# Counting particles from a slope

The yellow curve belongs to free electrons and positrons in a periodic box at temperature $T=0.05\,m$, with $m$ the electron mass and $\hbar=c=1$. $D$ is their partition function at chemical potential $\mu$, divided by its value at $\mu=0$. Read at the grid lines, to about $\pm0.2$ in height:

| $\mu/m$ | $T\ln D/m$ |
|---|---|
| 1.5 | 1.0 |
| 2.5 | 3.0 |
| 3.5 | 7.4 |
| 4.0 | 14.4 |

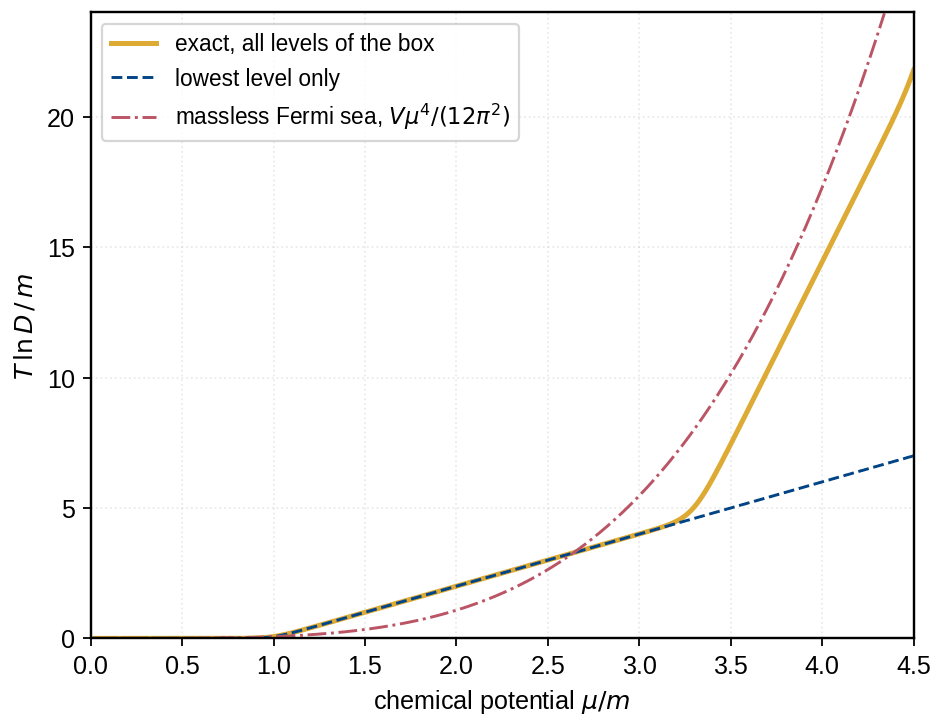

The slope $\partial(T\ln D)/\partial\mu$ is the mean number of electrons minus positrons. The first pair of rows gives $2.0/1.0=2$, the second $7.0/0.5=14$, good to about one particle. On the lower straight stretch, raising $\mu$ adds nobody: the lowest level holds one electron per spin, and is full. The next level takes 12, which is two spins for each of six momenta, $\pm2\pi/L$ along three axes.

The bend now measures the box side $L$. Extend the steep straight part down to the blue dashed line and read $\mu$ where they meet. That is the second level's energy $E$, so

$$L=\frac{2\pi}{\sqrt{E^2-m^2}}.$$

Your reading should give a side close to $2/m$.